# Frequency-modified fatigue: a wrong extrapolation and its repair

The attempt below is **wrong**: it carries one frequency exponent across a change of damage mechanism. Its starting law comes first.

## The law and its two limits

A joint is cycled in shear, without pauses, at frequency $f$. The plastic shear strain range $g$, temperature, waveform and failure criterion stay fixed. Failure comes after $N$ cycles, at time $t=N/f$. With a reference frequency $f_0$ and constants $C>0$, $b>0$ and $0\le k\le1$, the frequency-modified law is

$$g=C\left[N\,(f/f_0)^{k-1}\right]^{-b}.\tag{1}$$

**Predict:** how do $N$ and $t$ scale with $f$?

Solving for $N$ and dividing by $f$ gives

$$N=\left(\frac Cg\right)^{1/b}\left(\frac f{f_0}\right)^{1-k},\qquad t=\frac1{f_0}\left(\frac Cg\right)^{1/b}\left(\frac f{f_0}\right)^{-k}.\tag{2}$$

For $k=1$, $N$ is independent of frequency: damage is purely cycle-dependent. For $k=0$, $t$ is independent of frequency: damage is purely time-dependent.

## The wrong attempt

A model joint stands in for eutectic SnPb. Its readings are computed from assumed parameters stated in the repair, so every life below belongs to the model, not to the alloy.

The joint lasts $N_1$ = 9804 cycles at $f_1$ = 1 Hz and $N_2$ = 8333 cycles at $f_2$ = 0.1 Hz. We want its life at $f_4$ = 0.001 Hz.

**Step 1.** Fit the exponent in (2) to the two readings:

$$k_{\rm fit}=1-\frac{\ln(N_1/N_2)}{\ln(f_1/f_2)}.$$

This gives $k_{\rm fit}$ = 0.929.

**Step 2.** Keep this exponent down to $f_4$:

$$N_{\rm w}(f)=N_2\,(f/f_2)^{1-k_{\rm fit}}.$$

**Step 3.** Evaluate at $f_4$. The **wrong answer** is 6021 cycles, or a time to failure of 6.02 × 10⁶ s.

## The symptom

Two readings fix the prefactor and the exponent, leaving nothing to test the power law. Take a third at $f_3$ = 0.01 Hz.

**Predict:** if $k$ is constant, how should the life ratios over successive decades compare?

By (2), each decade should divide $N$ by the same factor, $10^{1-k}$. The first decade gives $N_1/N_2$ = 1.18, so the attempt expects 7083 cycles at $f_3$.

The reading is $N_3$ = 3333 cycles. Thus $N_2/N_3$ = 2.50, and this decade gives an exponent of 0.602. The supposed constant has changed.

The life predicted at $f_4$ even exceeds the reading at $f_3$, although (2) with $k\le1$ forbids $N$ to rise as $f$ falls.

## The faulty line

**Predict:** which step fails?

Step 2 does. Step 1 describes the interval between $f_2$ and $f_1$. Step 2 adds the premise that the same exponent holds below that interval, which the third reading contradicts.

## The mended derivation

The model has two mechanisms, each obeying (1) with its own constants. At the chosen $g$, one has $k=1$ and alone would cause failure after an assumed $N_c$ = 10000 cycles. The other has $k=0$ and alone would cause failure after an assumed $t_c$ = 500000 s. Assume that their damage fractions add linearly and that failure occurs when the sum reaches 1.

**Predict:** how much damage does one cycle do?

The first mechanism contributes $1/N_c$. The cycle lasts $1/f$, so the second contributes $1/(ft_c)$. Hence

$$\frac1N=\frac1{N_c}+\frac1{ft_c},\qquad N=\frac{N_c}{1+f_\times/f},\qquad f_\times=\frac{N_c}{t_c}.\tag{3}$$

The contributions are equal at $f_\times$ = 0.020 Hz, which lies between the fitted interval and the target.

Define a local exponent by the slope that $k$ sets in (2). Differentiating (3) gives

$$\kappa(f)=1-\frac{d\ln N}{d\ln f}=\frac f{f+f_\times}=\frac N{N_c}.\tag{4}$$

So $\kappa$ is the cycle-dependent share of the damage. As $f\to\infty$, $\kappa\to1$ and $N\to N_c$. As $f\to0$, $\kappa\to0$ and $t\to t_c$. One joint passes between both limits of (2).

The life from (3) bends near $f_\times$, from the plateau $N_c$ onto the line $N=ft_c$, while the wrong attempt runs straight through the first two readings and passes above the third. Both lives are plotted against frequency on logarithmic axes, with $N_c$ = 10000 cycles and $t_c$ = 500000 s held fixed. They nearly coincide over the fitted interval, but below $f_2$ the gap widens steadily as $f$ falls.

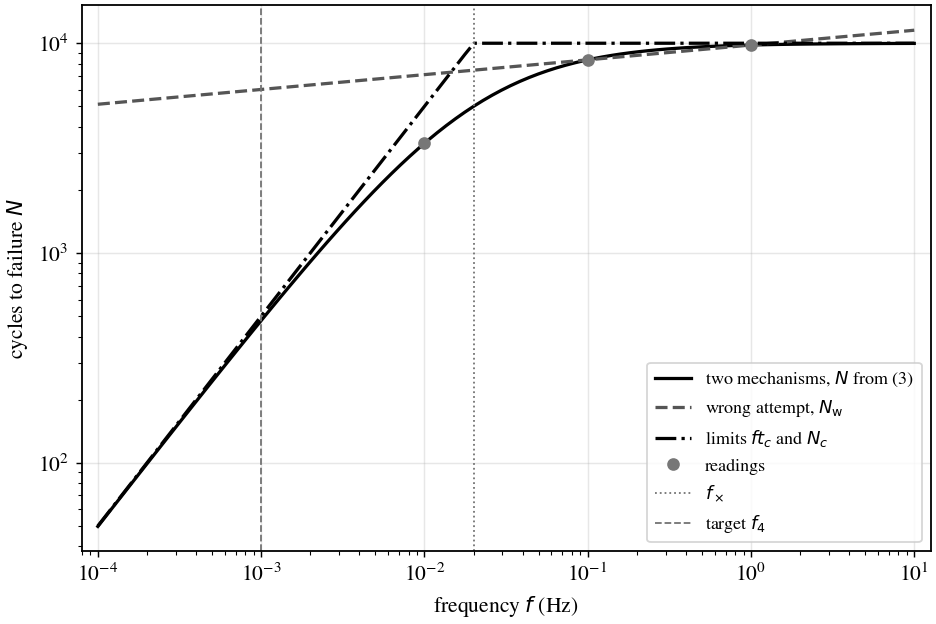

| $f$ (Hz) | $\kappa$ | $N$ from (3) | $N_{\rm w}$ |
|---|---|---|---|
| 1 | 0.980 | 9800 | 9800 |
| 0.1 | 0.833 | 8330 | 8330 |
| 0.01 | 0.333 | 3330 | 7080 |
| 0.001 | 0.0476 | 476 | 6020 |

## The size of the error

**Predict:** could this extrapolation underestimate the life for other positive values of $N_c$ and $t_c$?

It could not. By (4), $k_{\rm fit}$ is the average of $\kappa$ over $\ln f$ between $f_2$ and $f_1$. Since $d\kappa/d\ln f=\kappa(1-\kappa)>0$, we have $\kappa<k_{\rm fit}$ at every frequency below $f_2$. The two lives agree at $f_2$, so integrating the difference of their slopes gives

$$\frac{N_{\rm w}(f_4)}{N(f_4)}=\exp\int_{f_4}^{f_2}(k_{\rm fit}-\kappa)\,\frac{df}{f}=\left(\frac{f_4}{f_2}\right)^{1-k_{\rm fit}}\frac{1+f_\times/f_4}{1+f_\times/f_2}>1.$$

At 0.001 Hz the model joint lasts **476 cycles**, or **4.76 × 10⁵ s**. Slowing from 1 Hz divides its cycle life by 20.6, whereas the attempt predicted division by 1.63. The single exponent overestimates both cycles and time to failure by **a factor of 12.6**.